# Waiting-time distribution of resonance fluorescence

A driven two-level atom emits photons at random times. Given an emission at time $0$, we describe what follows by two functions:

- The **waiting-time distribution** $w(t)$: $w(t)\,dt$ is the probability that the *next* photon is emitted in $[t,t+dt)$.
- The **conditional emission rate** $m(t)$: $m(t)\,dt$ is the probability that *a* photon is emitted in $[t,t+dt)$, whatever the number of emissions in between.

This page derives $w$ from the evolution of the atom between emissions, obtains its mean and variance, and then builds $m$ from $w$.

## 1. Premises and conventions

**P1. Closed transition.** The atom is at a fixed position and has a ground state $|g\rangle$ and an excited state $|e\rangle$, which decays back to $|g\rangle$ and to no other level. We write $\sigma_-=|g\rangle\langle e|$ and $\sigma_+=|e\rangle\langle g|$.

**P2. Resonant drive.** A classical field of constant amplitude and phase is resonant with the transition, whose frequency includes any constant shift caused by a trap. In the rotating frame and the rotating-wave approximation,

$$H=\frac{\hbar\Omega}{2}(\sigma_++\sigma_-),\qquad \Omega>0 .$$

With this convention for the Rabi frequency $\Omega$, an undamped atom starting in $|g\rangle$ has the excited population $\sin^2(\Omega t/2)$.

**P3. Markovian decay, monitored by photon counting.** The atom radiates into a memoryless vacuum, and $\gamma>0$ is the decay rate of the excited population. There is no other damping. Every emitted photon is registered at once, and nothing else is registered. A time step $dt$ then has two outcomes, emission and no emission, with the measurement operators

$$M_1=\sqrt{\gamma\,dt}\;\sigma_-,\qquad M_0=1+A\,dt,\qquad A=-\frac{i}{\hbar}H-\frac{\gamma}{2}\sigma_+\sigma_- . \tag{1}$$

For a normalised state $|\psi\rangle$, outcome $j$ has the probability $\|M_j\psi\|^2$ and leaves the atom in a state proportional to $M_j|\psi\rangle$.

Since $A+A^\dagger=-\gamma\sigma_+\sigma_-$, we have $M_0^\dagger M_0+M_1^\dagger M_1=1$ to first order in $dt$, so the two probabilities add up to one. Averaging over the outcomes, $\rho\to M_0\rho M_0^\dagger+M_1\rho M_1^\dagger$, gives the Lindblad master equation

$$\dot\rho=A\rho+\rho A^\dagger+\gamma\,\sigma_-\rho\,\sigma_+ . \tag{2}$$

Laplace transforms are written $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$. The results below hold under P1–P3 for any ratio $\Omega/\gamma$; Section 7 relaxes the premise that every photon is registered.

## 2. The emissions form a renewal process

The probability of a sequence of outcomes is the product of the conditional probabilities of its steps. If we apply the operators $M_j$ in turn without normalising, each conditional probability is the squared norm after the step divided by the squared norm before it. The product telescopes, so the probability of the whole record is the squared norm of the final unnormalised state.

An interval of length $t$ without emission, divided into $N$ steps, contributes the operator

$$\lim_{N\to\infty}\left(1+\frac{At}{N}\right)^N=e^{At}.$$

An emission contributes $M_1$. Because $\sigma_-|\psi\rangle=\langle e|\psi\rangle\,|g\rangle$, it leaves the atom in $|g\rangle$ whatever the earlier state was.

Take an emission at $t_0=0$. The probability density for the next $n$ emissions to occur at $t_1<\dots<t_n$ is

$$p_n=\gamma^n\left\|\sigma_-e^{A(t_n-t_{n-1})}\cdots\sigma_-e^{A(t_1-t_0)}|g\rangle\right\|^2 .$$

Inserting $\sigma_-=|g\rangle\langle e|$ turns the operator product into a product of numbers:

$$p_n=\prod_{k=1}^{n}w(t_k-t_{k-1}),\qquad w(t)=\gamma\left|\langle e|e^{At}|g\rangle\right|^2 . \tag{3}$$

The case $n=1$ identifies $w$ as the waiting-time distribution. The factorisation shows that successive intervals are independent and identically distributed, which is the definition of a renewal process.

## 3. Evolution between emissions

Write $e^{At}|g\rangle=c_g(t)|g\rangle+c_e(t)|e\rangle$. With $A$ from Eq. (1), the amplitudes obey

$$\dot c_g=-\frac{i\Omega}{2}c_e,\qquad \dot c_e=-\frac{i\Omega}{2}c_g-\frac{\gamma}{2}c_e , \tag{4}$$

with $c_g(0)=1$ and $c_e(0)=0$. Differentiating the second equation and inserting the first eliminates $c_g$:

$$\ddot c_e+\frac{\gamma}{2}\dot c_e+\frac{\Omega^2}{4}c_e=0,\qquad c_e(0)=0,\qquad \dot c_e(0)=-\frac{i\Omega}{2}.$$

The characteristic roots are $-\gamma/4\pm\kappa$, where

$$\kappa=\frac14\sqrt{\gamma^2-4\Omega^2}. \tag{5}$$

The condition $c_e(0)=0$ selects the difference of the two exponentials, and the initial slope fixes its coefficient. The second of Eqs. (4) then gives $c_g=(2i/\Omega)(\dot c_e+\gamma c_e/2)$. The results are

$$c_e=-\frac{i\Omega}{2\kappa}\,e^{-\gamma t/4}\sinh\kappa t,\qquad c_g=e^{-\gamma t/4}\left(\cosh\kappa t+\frac{\gamma}{4\kappa}\sinh\kappa t\right). \tag{6}$$

Both are even in $\kappa$, so the sign of the square root does not matter; we take it with non-negative real and imaginary parts. At $\kappa=0$ they are understood as limits.

By Section 2, the probability of no emission up to time $t$ is $P_0(t)=|c_g|^2+|c_e|^2$. The terms in $\Omega$ cancel in its derivative, leaving

$$\dot P_0=-\gamma|c_e|^2=-w(t). \tag{7}$$

For $\Omega>0$ we have $\operatorname{Re}\kappa<\gamma/4$, so both amplitudes decay exponentially. Hence $\int_0^\infty w\,dt=P_0(0)-P_0(\infty)=1$: the next photon comes with probability one.

## 4. The waiting-time distribution

The quotient $\sinh(\kappa t)/\kappa$ is real for both real and imaginary $\kappa$. Equations (3) and (6) therefore give

$$\boxed{\,w(t)=\gamma\,\frac{\Omega^2}{4\kappa^2}\,e^{-\gamma t/2}\sinh^2\kappa t\,} \tag{8}$$

At short times, $w=\gamma\Omega^2t^2/4+O(t^3)$. The density vanishes at $t=0$ because the emission has left the atom in $|g\rangle$, and it rises quadratically because the excited amplitude grows linearly. The further course depends on the drive.

**Weak drive, $\Omega<\gamma/2$.** Here $\kappa$ is real, $w$ is positive for all $t>0$, and its tail decays at the rate $\gamma/2-2\kappa$.

**Critical drive, $\Omega=\gamma/2$.** The limit $\kappa\to0$ gives $w=(\gamma^3t^2/16)\,e^{-\gamma t/2}$.

**Strong drive, $\Omega>\gamma/2$.** Put $\kappa=i\nu$. Then

$$w(t)=\gamma\,\frac{\Omega^2}{4\nu^2}\,e^{-\gamma t/2}\sin^2\nu t,\qquad \nu=\frac14\sqrt{4\Omega^2-\gamma^2}. \tag{9}$$

This density vanishes at the multiples of $\pi/\nu$, where an atom that has not emitted is back in $|g\rangle$. Its maxima satisfy $\tan\nu t=4\nu/\gamma$. A shift of $t$ by $\pi/\nu$ multiplies $w$ by $e^{-\pi\gamma/(2\nu)}<1$, so the first maximum is the highest. The most probable waiting time $t_{\rm p}$, the first positive zero $t_{\rm z}$ and, from Eq. (6), the probability of waiting beyond that zero are

$$t_{\rm p}=\frac1\nu\arctan\frac{4\nu}{\gamma},\qquad t_{\rm z}=\frac{\pi}{\nu},\qquad P_0(t_{\rm z})=e^{-\pi\gamma/(2\nu)} . \tag{10}$$

## 5. Mean and variance

Use $\sinh^2\kappa t=(e^{2\kappa t}+e^{-2\kappa t}-2)/4$ in Eq. (8) and put $a=s+\gamma/2$. For $\operatorname{Re}a>2\operatorname{Re}\kappa$, a region that contains $s=0$, the three exponentials transform to

$$\tilde w(s)=\frac{\gamma\Omega^2}{16\kappa^2}\left(\frac{1}{a-2\kappa}+\frac{1}{a+2\kappa}-\frac{2}{a}\right)=\frac{\gamma\Omega^2}{2a\,(a^2-4\kappa^2)} .$$

Equation (5) gives $a^2-4\kappa^2=s^2+\gamma s+\Omega^2$, so in all three regimes

$$\tilde w(s)=\frac{\gamma\Omega^2}{(2s+\gamma)(s^2+\gamma s+\Omega^2)} . \tag{11}$$

Multiplying out the denominator,

$$\frac{1}{\tilde w}=1+\tau s+\frac{3}{\Omega^2}s^2+\frac{2}{\gamma\Omega^2}s^3,\qquad \tau=\frac{\gamma^2+2\Omega^2}{\gamma\Omega^2}. \tag{12}$$

The reciprocal of this series is $\tilde w=1-\tau s+(\tau^2-3/\Omega^2)s^2+O(s^3)$. Expanding $e^{-st}$ in the definition of the transform gives instead $\tilde w=1-\langle t\rangle s+\langle t^2\rangle s^2/2+O(s^3)$. Comparing coefficients, we find the mean and the variance $(\Delta t)^2=\langle t^2\rangle-\langle t\rangle^2$:

$$\boxed{\,\langle t\rangle=\tau=\frac{\gamma^2+2\Omega^2}{\gamma\Omega^2}\,}\qquad (\Delta t)^2=\tau^2-\frac{6}{\Omega^2}. \tag{13}$$

Written as $\tau=2/\gamma+\gamma/\Omega^2$, the mean decreases with increasing drive and tends to $2/\gamma$. In terms of the saturation parameter $S=2\Omega^2/\gamma^2$, the relative variance is

$$\frac{(\Delta t)^2}{\tau^2}=1-\frac{3S}{(1+S)^2}=\frac14+\frac34\left(\frac{S-1}{S+1}\right)^2 . \tag{14}$$

A Poisson process with the same mean has the interval density $e^{-t/\tau}/\tau$, whose relative variance is $1$. The first form of Eq. (14) shows that the fluorescence intervals are more regular than that for every $S>0$. The second shows that the relative variance has its minimum, $1/4$, at $S=1$.

## 6. The conditional emission rate

A photon emitted at time $t$ is the $n$-th after time $0$ for one value of $n\ge1$. Integrating Eq. (3) over the intermediate times shows that the density of the $n$-th emission time is the $n$-fold convolution $w^{*n}$, where $(f*h)(t)=\int_0^t f(t-t')\,h(t')\,dt'$. The alternatives are mutually exclusive, so their densities add:

$$m=\sum_{n=1}^{\infty}w^{*n}=w+w*m . \tag{15}$$

All terms are non-negative, so $m\ge w$, and the monotone convergence theorem lets us transform the sum term by term. The convolution theorem turns $w^{*n}$ into $\tilde w^n$. For real $s>0$ we have $0<\tilde w<1$, because $w$ is a normalised density, and the geometric series converges:

$$\boxed{\,\tilde m(s)=\frac{\tilde w(s)}{1-\tilde w(s)}\,} \tag{16}$$

This is a relation between the transforms; its form in the time domain is Eq. (15). Writing it as $\tilde m=1/(\tilde w^{-1}-1)$ and using Eq. (12),

$$\tilde m(s)=\frac{\gamma\Omega^2}{s\,(2s^2+3\gamma s+\gamma^2+2\Omega^2)} . \tag{17}$$

To invert it, split off the pole at $s=0$ and complete the square in the quadratic:

$$\tilde m=\frac1\tau\left[\frac1s-\frac{(s+3\gamma/4)+3\gamma/4}{(s+3\gamma/4)^2-\mu^2}\right],\qquad \mu=\frac14\sqrt{\gamma^2-16\Omega^2}.$$

The second term in the bracket consists of the transforms of a damped $\cosh$ and a damped $\sinh$. Hence

$$m(t)=\frac1\tau\left[1-e^{-3\gamma t/4}\left(\cosh\mu t+\frac{3\gamma}{4\mu}\sinh\mu t\right)\right]. \tag{18}$$

Since $\operatorname{Re}\mu<\gamma/4$, the rate tends to $1/\tau$, the reciprocal of the mean waiting time. The normalised intensity correlation $g^{(2)}(t)=m(t)/m(\infty)=\tau\,m(t)$ starts from $g^{(2)}(0)=0$ and then rises: the photons are antibunched.

For $\Omega>\gamma/4$, put $\mu=i\lambda$ with $\lambda=\sqrt{16\Omega^2-\gamma^2}/4$. Differentiating Eq. (18) gives $\dot m=(\gamma\Omega^2/2\lambda)\,e^{-3\gamma t/4}\sin\lambda t$, so the first maximum lies at $t=\pi/\lambda$, where

$$g^{(2)}(\pi/\lambda)=1+e^{-3\pi\gamma/(4\lambda)} . \tag{19}$$

**Check against the master equation.** Averaging over all records between $0$ and $t$ must give $m=\gamma\rho_{ee}$, where $\rho$ solves Eq. (2) with $\rho(0)=|g\rangle\langle g|$. With $p=\rho_{ee}$ and $y=\operatorname{Im}\langle g|\rho|e\rangle$, Eq. (2) yields

$$\dot p=\Omega y-\gamma p,\qquad \dot y=\frac{\Omega}{2}(1-2p)-\frac{\gamma}{2}y .$$

Transforming with $p(0)=y(0)=0$ and eliminating $\tilde y$ gives $[(s+\gamma)(s+\gamma/2)+\Omega^2]\,\tilde p=\Omega^2/(2s)$. Thus $\gamma\tilde p$ equals Eq. (17).

## 7. Finite detection efficiency

Now let each emission be registered independently with probability $\eta$, where $0<\eta\le1$. A registered photon still leaves the atom in $|g\rangle$. The next registered photon is the $n$-th emitted one with probability $\eta(1-\eta)^{n-1}$, so the density $w_\eta$ of the intervals between counts has the transform

$$\tilde w_\eta=\sum_{n=1}^\infty\eta(1-\eta)^{n-1}\tilde w^n=\frac{\eta\,\tilde w}{1-(1-\eta)\,\tilde w}. \tag{20}$$

Equivalently, $\tilde w_\eta^{-1}-1=(\tilde w^{-1}-1)/\eta$: the coefficients of $s$, $s^2$ and $s^3$ in Eq. (12) are divided by $\eta$. Repeating the comparison of coefficients of Section 5 gives

$$\tau_\eta=\frac{\tau}{\eta},\qquad \frac{(\Delta t)_\eta^2}{\tau_\eta^2}=1-\frac{3\eta S}{(1+S)^2}. \tag{21}$$

The departure of the relative variance from the Poisson value is therefore multiplied by $\eta$.

## 8. Numerical illustration: a trapped atom on a cycling transition

We model a single Cs atom in a dipole trap, driven on its cycling transition, by premises P1–P3, with the laser tuned to the trap-shifted resonance. We assume a decay rate of $\gamma/2\pi$ = 5 MHz and a detection efficiency of $\eta$ = 0.1. Both are round model parameters, and the numbers below are the model's. The drive is set to $\Omega/2\pi$ = 10 MHz.

The lifetime is $1/\gamma$ = 31.8 ns and the saturation parameter is $S$ = 8.0. Since $\Omega>\gamma/2$, Eq. (9) applies, with $\nu/2\pi$ = 4.84 MHz.

**Intervals between emissions.** By Eq. (13), the mean waiting time is 71.6 ns and the standard deviation is 60.1 ns. The steady emission rate is $1/\tau$ = 1.40 × 10⁷ photons per second. By Eq. (10), the most probable waiting time is 43.3 ns, the first zero of $w$ lies at 103 ns, and a fraction 0.197 of the intervals is longer than that.

**Next photon and any photon.** Equations (6), (9) and (18) give:

| $t$ (ns) | $P_0(t)$ | $w(t)/\gamma$ | $m(t)/\gamma$ |
|---|---|---|---|
| 10 | 0.991 | 0.0818 | 0.0819 |
| 25 | 0.892 | 0.342 | 0.348 |
| 50 | 0.528 | 0.485 | 0.580 |
| 90 | 0.203 | 0.0401 | 0.415 |
| 150 | 0.114 | 0.0989 | 0.457 |

In the first row $w$ and $m$ agree to within one percent, so a photon at that time is the first since $t=0$ with a probability close to one. At $t_{\rm z}$, by contrast, $w$ vanishes while $m/\gamma$ = 0.404: by Eq. (15), this rate is made up of second and later photons. By Eq. (19), $g^{(2)}$ reaches its first maximum, 1.31, at 50.4 ns, and $m/\gamma$ then settles to 0.444.

The two functions rise together from zero and then part: $w$ falls back to zero at $t_{\rm z}$ and returns with a much lower second maximum, while $m$ overshoots and settles to the steady rate $1/\tau$. The curves are Eqs. (9) and (18), divided by $\gamma$, for $\Omega/2\pi$ = 10 MHz and $\gamma/2\pi$ = 5 MHz. The gap between them is $w*m$, the contribution of second and later photons.

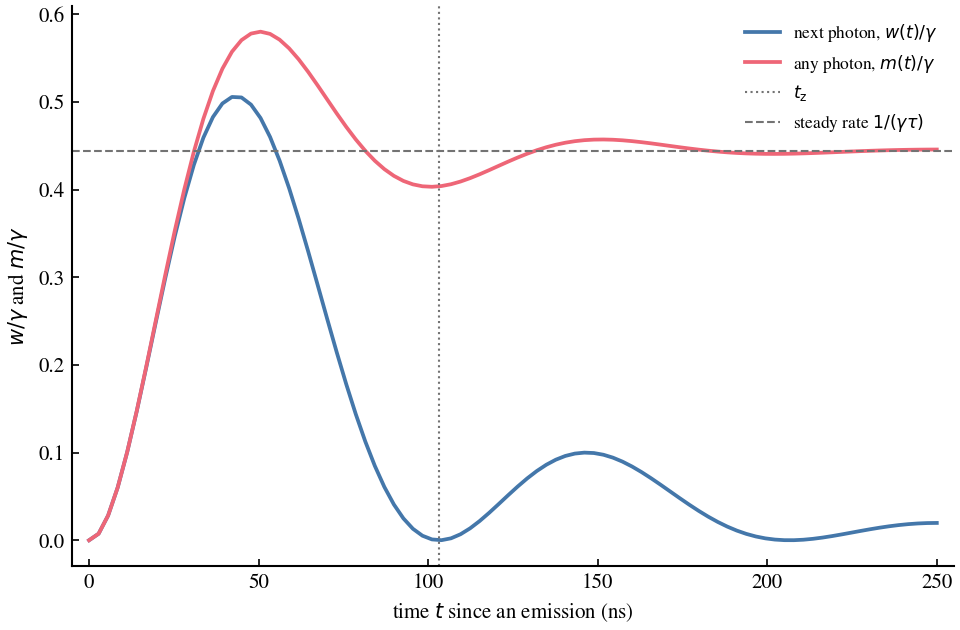

**Intervals between counts.** With the assumed efficiency, Eq. (21) gives a mean interval of 716 ns between registered photons. The relative variance, which is 0.704 for the emitted photons, rises to 0.970 for the registered ones.